# The electron–electron cusp of the pair density

The repulsion $1/u$ between two electrons diverges as their separation $u$ goes to zero, while the energy of a stationary state is finite. In the Schrödinger equation the kinetic term must therefore cancel the singular part of the repulsion. This cancellation fixes the slope of the direction-averaged pair density at $u=0$ in terms of its value there.

## 1. Premises and conventions

We use atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. Lengths are in bohr ($a_0$) and energies in hartree.

**P1 (Hamiltonian).** There are $N\ge2$ nonrelativistic electrons with

$$\hat H=-\frac12\sum_i\nabla_i^2+\sum_i v(\mathbf r_i)+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.\tag{1}$$

The potential $v$ is local, independent of spin, and smooth (infinitely differentiable) except at fixed nuclei.

**P2 (State).** $\Psi$ is a normalised eigenfunction of $\hat H$ with energy $E$, ground or excited. It changes sign when the positions and spins of two electrons are exchanged.

For electrons 1 and 2 define

$$\mathbf u=\mathbf r_2-\mathbf r_1,\qquad \mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad u=|\mathbf u|,\qquad \hat{\mathbf u}=\mathbf u/u .$$

Let $X=(\mathbf R,\mathbf r_3,\dots,\mathbf r_N)$. Call $X$ *regular* if these points differ from one another and from the nuclear positions.

**P3 (Local form).** Near $\mathbf u=0$ and a regular $X$, each spin component of $\Psi$ has the form

$$\Psi=A(\mathbf u,X)+u\,B(\mathbf u,X),\tag{2}$$

with $A$ and $B$ smooth in the Cartesian components of $\mathbf u$ and $X$. The factor $u$ permits a kink at coalescence, but the premise does not prescribe its size.

**P4 (Integration).** Expansions in $\mathbf u$ found at regular $X$ may be integrated term by term over $\mathbf r_3,\dots,\mathbf r_N$ and over $\mathbf R$. The integrated remainder is of higher order than the last term kept. Away from the nuclei this holds locally uniformly in $\mathbf R$, and the coefficients are differentiable in $\mathbf R$.

The **pair density** for spins $\sigma$ and $\tau$ is

$$P_{\sigma\tau}(\mathbf r_1,\mathbf r_2)=N(N-1)\sum_{\sigma_3\dots\sigma_N}\int|\Psi(\mathbf r_1\sigma,\mathbf r_2\tau,\dots)|^2\,d^3r_3\cdots d^3r_N .\tag{3}$$

Its spin sum $P=\sum_{\sigma\tau}P_{\sigma\tau}$ integrates to $N(N-1)$. Angle brackets denote the average over the direction of $\mathbf u$, and

$$\bar P_{\sigma\tau}(\mathbf R,u)=\big\langle P_{\sigma\tau}(\mathbf R-\tfrac12\mathbf u,\ \mathbf R+\tfrac12\mathbf u)\big\rangle .$$

We need three such averages:

$$\langle\hat u_i\rangle=0,\qquad\langle\hat u_i\hat u_j\rangle=\tfrac13\delta_{ij},\qquad\langle\hat u_i\hat u_j\hat u_k\rangle=0.\tag{4}$$

The first and third vanish because the integrand is odd under $\hat{\mathbf u}\to-\hat{\mathbf u}$. The second is an isotropic tensor with trace 1.

A prime means $d/du$, taken from the right at $u=0$. The symbol $o(u^n)$ denotes a remainder that tends to zero after division by $u^n$.

## 2. Separate the relative motion

> **Predict.** Each electron has the kinetic operator $-\tfrac12\nabla^2$. What coefficient multiplies $\nabla_{\mathbf u}^2$ after the change of coordinates?

The chain rule gives $\nabla_1=\tfrac12\nabla_{\mathbf R}-\nabla_{\mathbf u}$ and $\nabla_2=\tfrac12\nabla_{\mathbf R}+\nabla_{\mathbf u}$. The cross terms cancel in the sum of squares:

$$-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)=-\tfrac14\nabla_{\mathbf R}^2-\nabla_{\mathbf u}^2 .$$

The coefficient is $-1$, which corresponds to the reduced mass $\tfrac12$. The Schrödinger equation becomes

$$\left(-\nabla_{\mathbf u}^2+\frac1u+\hat Q\right)\Psi=0,\tag{5}$$

where

$$\hat Q=-\tfrac14\nabla_{\mathbf R}^2-\tfrac12\sum_{k\ge3}\nabla_k^2+W-E$$

and $W$ collects every potential term of (1) except the repulsion of electrons 1 and 2.

Two properties of $\hat Q$ are needed. First, for regular $X$ and small $u$ no distance in $W$ vanishes, so $W$ is smooth and $\hat Q$ turns smooth functions into smooth functions. Second, $\hat Q$ contains no derivative with respect to $\mathbf u$, so $\hat Q(uB)=u\,\hat QB$.

## 3. Cancel the singular terms

> **Predict.** The repulsion acting on $A$ produces $A/u$. Which part of (2) can produce another term in $1/u$ to cancel it?

It is the Laplacian of $uB$. In three dimensions $\nabla_{\mathbf u}u=\hat{\mathbf u}$ and $\nabla_{\mathbf u}^2u=2/u$, so the product rule gives

$$\nabla_{\mathbf u}^2(uB)=\frac{2B+2\,\mathbf u\cdot\nabla_{\mathbf u}B}{u}+u\,\nabla_{\mathbf u}^2B .$$

Insert (2) into (5) and group the terms:

$$\frac{A-2B-2\,\mathbf u\cdot\nabla_{\mathbf u}B}{u}+F+u\,G=0.\tag{6}$$

Here $F=-\nabla_{\mathbf u}^2A+B+\hat QA$ and $G=-\nabla_{\mathbf u}^2B+\hat QB$. Both are smooth, by P3 and the properties of $\hat Q$.

Now expand $A$ and $B$ in Taylor series at fixed $X$:

$$A=A_0+\mathbf A_1\cdot\mathbf u+A_2(\mathbf u)+O(u^3),\qquad B=B_0+\mathbf B_1\cdot\mathbf u+O(u^2).$$

$A_2$ is a homogeneous quadratic polynomial in the components of $\mathbf u$. All coefficients depend on $X$ and on the spins, and may be complex. Because $\mathbf u\cdot\nabla_{\mathbf u}B=\mathbf B_1\cdot\mathbf u+O(u^2)$, equation (6) becomes

$$\frac{A_0-2B_0}{u}+(\mathbf A_1-4\mathbf B_1)\cdot\hat{\mathbf u}+F_0+O(u)=0,\tag{7}$$

with $F_0$ the value of $F$ at $\mathbf u=0$.

> **Predict.** The first term of (7) gives one condition. The second and third terms are both finite as $u\to0$. Can they cancel each other?

Multiply (7) by $u$ and let $u\to0$. This gives

$$B_0=\tfrac12A_0.\tag{8}$$

With the first term gone, let $u\to0$ along a fixed direction. Then $(\mathbf A_1-4\mathbf B_1)\cdot\hat{\mathbf u}+F_0=0$ for every $\hat{\mathbf u}$. Write the same equation for $-\hat{\mathbf u}$ and subtract. The constant $F_0$ drops out, which leaves

$$\mathbf B_1=\tfrac14\mathbf A_1.\tag{9}$$

The two finite terms thus vanish separately. The remaining condition $F_0=0$ fixes $\nabla_{\mathbf u}^2A_2$ and involves $W$ and $E$. Conditions (8) and (9) involve neither.

Substituting them into (2) gives the wave function through second order:

$$\Psi=A_0\left(1+\frac u2\right)+(\mathbf A_1\cdot\mathbf u)\left(1+\frac u4\right)+A_2(\mathbf u)+O(u^3).\tag{10}$$

## 4. Impose antisymmetry

> **Predict.** Which terms of (10) survive when electrons 1 and 2 have the same spin?

For equal spins, exchanging the electrons sends $\mathbf u\to-\mathbf u$ and leaves $X$ and the spin labels unchanged. By P2 this spin component is odd in $\mathbf u$, so its even part vanishes:

$$A_0\left(1+\frac u2\right)+A_2(\mathbf u)+O(u^3)=0 .$$

Setting $u=0$ gives $A_0=0$. Dividing what remains by $u^2$ and letting $u\to0$ gives $A_2=0$. Hence

$$\Psi=(\mathbf A_1\cdot\mathbf u)\left(1+\frac u4\right)+O(u^3)\qquad\text{(same spin)}.\tag{11}$$

For opposite spins, the exchange relates the component $\uparrow\downarrow$ to the different component $\downarrow\uparrow$. It imposes no parity on either one, so we keep the whole of (10).

## 5. Square, average and integrate

> **Predict.** Square (10) through first order. Is the slope of $|\Psi|^2$ the same along every direction of $\mathbf u$?

For opposite spins,

$$|\Psi|^2=|A_0|^2(1+u)+2\,\mathrm{Re}\!\left(A_0^*\,\mathbf A_1\cdot\mathbf u\right)+O(u^2).\tag{12}$$

The second term adds a slope that depends on direction and that (8) and (9) leave undetermined. It is odd in $\hat{\mathbf u}$, so the average (4) removes it:

$$\langle|\Psi|^2\rangle=|A_0|^2(1+u)+O(u^2).\tag{13}$$

> **Predict.** For equal spins, with what power of $u$ does $\langle|\Psi|^2\rangle$ start, and what is the first correction factor?

Square (11). The product of the leading term with the remainder is $O(u^4)$, and $(1+u/4)^2=1+u/2+O(u^2)$. Therefore

$$|\Psi|^2=|\mathbf A_1\cdot\mathbf u|^2\left(1+\frac u2\right)+O(u^4).\tag{14}$$

By (4), $\langle|\mathbf A_1\cdot\mathbf u|^2\rangle=\tfrac13|\mathbf A_1|^2u^2$, so

$$\langle|\Psi|^2\rangle=\tfrac13|\mathbf A_1|^2\,u^2\left(1+\frac u2\right)+O(u^4).\tag{15}$$

The factors $1+u$ and $1+u/2$ do not depend on the positions or spins of the other electrons. By P4 they can be taken outside the sum and the integral in (3). Restoring the unit of length, we obtain the **cusp conditions of the pair density**:

$$\boxed{\bar P_{\uparrow\downarrow}(\mathbf R,u)=\bar P_{\uparrow\downarrow}(\mathbf R,0)\left(1+\frac u{a_0}\right)+o(u)}\tag{16}$$

$$\boxed{\bar P_{\sigma\sigma}(\mathbf R,u)=C_\sigma(\mathbf R)\,u^2\left(1+\frac u{2a_0}\right)+o(u^3)}\tag{17}$$

Equation (16) holds for $\downarrow\uparrow$ as well, and

$$C_\sigma(\mathbf R)=\frac{N(N-1)}3\sum_{\sigma_3\dots\sigma_N}\int|\mathbf A_1|^2\,d^3r_3\cdots d^3r_N\ \ge0 .$$

Both results hold under P1–P4 at any $\mathbf R$ away from the nuclei. The potential and the state determine the amplitudes $\bar P_{\uparrow\downarrow}(\mathbf R,0)$ and $C_\sigma(\mathbf R)$, which may vanish, but they do not enter the brackets.

> **Predict.** Rewrite (17) as a relation between derivatives. Then add all four spin combinations: does the same-spin part change the ratio of slope to value?

At $u=0$, equation (17) gives $\bar P_{\sigma\sigma}=\bar P_{\sigma\sigma}'=0$. The coefficients of $u^2$ and $u^3$ give $\bar P_{\sigma\sigma}''=2C_\sigma$ and $\bar P_{\sigma\sigma}'''=3C_\sigma/a_0$. The same-spin part adds neither value nor slope to the spin sum, so

$$\bar P'(\mathbf R,0)=\frac{\bar P(\mathbf R,0)}{a_0},\qquad \bar P_{\sigma\sigma}'''(\mathbf R,0)=\frac{3}{2a_0}\,\bar P_{\sigma\sigma}''(\mathbf R,0).\tag{18}$$

## 6. Consequences

### The exchange-correlation hole

> **Predict.** Hold electron 1 fixed at $\mathbf r$ instead of fixing the midpoint. Do (16) and (17) change?

Now $\mathbf R=\mathbf r+\tfrac12\mathbf u$. Integrate (12) and (14) over the other electrons and expand their coefficients about $\mathbf r$, as P4 allows. To the orders kept, the shift adds a term linear in the components of $\mathbf u$ to (12) and a term cubic in them to (14). Both average to zero by (4), so the cusp conditions keep their form.

Let the electron density $n$ be positive and differentiable at $\mathbf r$, and define the spherically averaged hole of the state $\Psi$ by

$$\bar n_{xc}(\mathbf r,u)=\left\langle\frac{P(\mathbf r,\mathbf r+\mathbf u)}{n(\mathbf r)}-n(\mathbf r+\mathbf u)\right\rangle .$$

By (4), $\langle n(\mathbf r+\mathbf u)\rangle$ has no term linear in $u$. The slope of the hole is therefore $P(\mathbf r,\mathbf r)/[a_0\,n(\mathbf r)]$, that is,

$$\bar n_{xc}'(\mathbf r,0)=\frac{\bar n_{xc}(\mathbf r,0)+n(\mathbf r)}{a_0}.$$

The pair density of a determinant is a finite sum of products of its orbitals. Where these are smooth, its linear term in $\mathbf u$ averages to zero. A Kohn–Sham determinant of smooth orbitals thus violates (16) wherever its opposite-spin pair density at $u=0$ is nonzero.

### The uniform electron gas

Place the electrons in a periodic box with a neutralising background. The periodic interaction is $1/u$ plus a function smooth near $\mathbf u=0$. That function joins $W$, and the derivation is unchanged. We take the uniform gas to be the limit of such boxes at fixed density, and assume that this limit commutes with the expansion in $u$.

> **Predict.** The pair distribution function is $g(u)=\bar P(u)/n^2$. Does the ratio of its slope to its value at $u=0$ depend on the density?

Since $n$ is constant, division of (18) by $n^2$ gives the **Kimball relation**

$$g'(0)=\frac{g(0)}{a_0},\tag{19}$$

at any density and spin polarisation. For nonzero spin densities $n_\sigma$, define $g_{\sigma\tau}=\bar P_{\sigma\tau}/(n_\sigma n_\tau)$. Then in the same way $g_{\uparrow\downarrow}'(0)=g_{\uparrow\downarrow}(0)/a_0$ and $g_{\sigma\sigma}'''(0)=3g_{\sigma\sigma}''(0)/(2a_0)$.

### The intracule density

For a finite system, define the spherically averaged intracule density

$$h(u)=\frac12\int\bar P(\mathbf R,u)\,d^3R .$$

The change from $(\mathbf r_1,\mathbf r_2)$ to $(\mathbf R,\mathbf u)$ has unit Jacobian, so $\int_0^\infty4\pi u^2h\,du=N(N-1)/2$, the number of pairs. Integrating (18) over $\mathbf R$ by P4 gives, when $h(0)\ne0$,

$$\kappa\equiv\frac{h'(0)}{h(0)}=\frac1{a_0}.\tag{20}$$

## 7. Illustration: the intracule density of Li⁺

Return to atomic units and take $N=2$ and $v=-Z/r$ with $Z$ = 3. For the singlet ground state we assume the model spatial function

$$\Phi=\frac{\varphi\,f(u)}{\sqrt{\mathcal N}},\qquad\varphi=\frac{Z^3}{\pi}\,e^{-Z(r_1+r_2)},$$

where $f$ is real and $\mathcal N$ normalises $\Phi$. The product $\varphi$ is the normalised ground state of the Hamiltonian $\hat H_0$ without repulsion, with energy $-Z^2$. We choose $f$ by minimising the energy and impose no cusp on it. The numbers below belong to this model.

### The intracule without correlation

For $f=1$ the intracule is $h_0(u)=\int\varphi^2\,d^3R$. At fixed $\mathbf u$, use the spheroidal coordinates $s=r_1+r_2\ge u$ and $t=r_1-r_2$, with $|t|\le u$. After integration over the azimuth the volume element is $\pi(s^2-t^2)\,ds\,dt/(4u)$. Integrating over $t$ and then $s$ gives

$$h_0(u)=\frac{Z^6}{2\pi}\int_u^\infty\left(s^2-\frac{u^2}3\right)e^{-2Zs}\,ds=\frac{Z^3}{8\pi}\,w(x),$$

with $x=2Zu$ and $w(x)=e^{-x}\left(1+x+\tfrac13x^2\right)$.

> **Predict.** Each orbital has a kink at the nucleus. Does $h_0$ inherit a slope at $u=0$?

It does not, because $w=1-x^2/6+\dots$ has no linear term. The model intracule is $h=h_0f^2/\mathcal N$, so its slope comes from $f$:

$$\kappa=\frac{2f'(0)}{f(0)}.\tag{21}$$

### The energy

From $\hat H_0\varphi=-Z^2\varphi$ and the product rule,

$$(\hat H_0+Z^2)(\varphi f)=-\frac1{2\varphi}\sum_{i=1}^2\nabla_i\cdot\left(\varphi^2\nabla_if\right).$$

Multiply by $\varphi f$ and integrate by parts, with $f$ growing slowly enough that the surface terms vanish. Since $|\nabla_if|^2=f'^2$ for each electron, the result is the integral of $\varphi^2f'^2$. Add the repulsion and integrate over $\mathbf R$. The model energy is $E=-Z^2+\epsilon$, with

$$\epsilon=\frac{\int_0^\infty u^2h_0\left(f'^2+f^2/u\right)du}{\int_0^\infty u^2h_0\,f^2\,du}.\tag{22}$$

> **Predict.** The model function need not satisfy P2. If $f$ is varied freely, what value of $\kappa$ results?

The Euler–Lagrange equation of (22) is

$$-f''-\left(\frac2u+\frac{h_0'}{h_0}\right)f'+\frac fu=\epsilon f .$$

Take a solution with $f(0)\neq0$ that is twice continuously differentiable up to $u=0$. Multiplying by $u$ and letting $u\to0$ gives $f'(0)=f(0)/2$. By (21), $\kappa=1$, in agreement with (20).

### Polynomial trial functions

Now restrict $f$ to a polynomial of degree $M$:

$$f=\sum_{k=0}^Mc_k\frac{x^k}{k!},\qquad c_0=1 .$$

Because $4\pi u^2h_0\,du=x^2w\,dx/16$, each integral in (22) reduces to the moments

$$m_k=\frac1{16}\int_0^\infty x^{k+2}\,w\,dx=\frac{(k+2)!\,(k+4)(k+6)}{48},\qquad k\ge-2 .$$

Making (22) stationary with respect to the coefficients gives $\mathsf H\mathbf c=\epsilon\,\mathsf S\mathbf c$, with

$$\mathsf S_{ij}=\frac{m_{i+j}}{i!\,j!},\qquad\mathsf H_{ij}=\frac{4Z^2\,ij\,m_{i+j-2}+2Z\,m_{i+j-1}}{i!\,j!},$$

for $i,j=0,\dots,M$. The lowest eigenvalue and its eigenvector give

$$\mathcal N=\mathbf c^{\mathsf T}\mathsf S\,\mathbf c,\qquad h(0)=\frac{Z^3}{8\pi\mathcal N},\qquad\kappa=4Zc_1 .$$

> **Predict.** Raising $M$ enlarges the trial space, so the energy cannot rise. Must $\kappa$ also move closer to 1 at each step?

| $M$ | $E$ (hartree) | $h(0)$ (bohr⁻³) | $h'(0)$ (bohr⁻⁴) | $\kappa$ (bohr⁻¹) |
|---|---|---|---|---|
| 0 | -7.12500 | 1.074 | 0 | 0 |
| 1 | -7.25561 | 0.579 | 0.557 | 0.961 |
| 2 | -7.25626 | 0.598 | 0.484 | 0.810 |
| 4 | -7.25635 | 0.588 | 0.542 | 0.921 |
| 8 | -7.25635 | 0.585 | 0.575 | 0.983 |

It need not: $\kappa$ is farther from 1 at $M=2$ than at $M=1$, although the energy is lower. The quantity being minimised is an integral over all separations, whereas $\kappa$ is a property of the single point $u=0$, where the weight $u^2h_0$ vanishes. From $M=2$ through $M=4$ to $M=8$, the ratio $\kappa$ rises towards 1 by more than a tenth, while the energy changes by less than a thousandth of its magnitude.

At $M=8$, correlation has lowered the model's $h(0)$ from 1.074 to 0.585 bohr⁻³ and has given it a slope of 0.575 bohr⁻⁴. The ratio of slope to value is 0.983 per bohr, within five percent of the cusp value $1/a_0$ required by (20).

Compared with the uncorrelated intracule $h_0$, which starts flat and then falls, the correlated intracules for $M=2$ and $M=8$, plotted against $u$ at the same $Z$ = 3, start lower and rise to a maximum at nonzero separation. The straight line is $h(0)(1+u/a_0)$, the behaviour that (20) requires at small $u$, drawn with the $h(0)$ of $M=8$. The $M=8$ curve leaves $u=0$ almost along this line, while the $M=2$ curve starts slightly higher and with too small a slope.

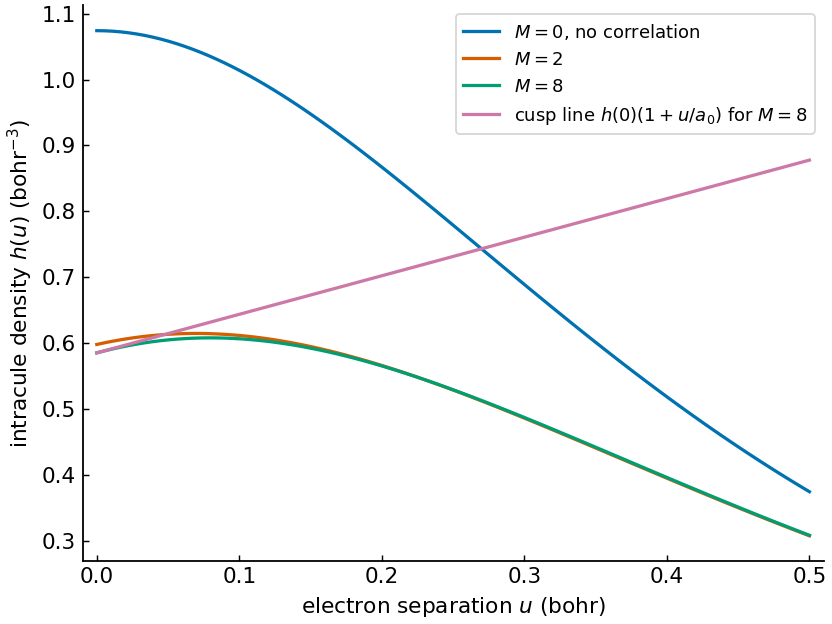

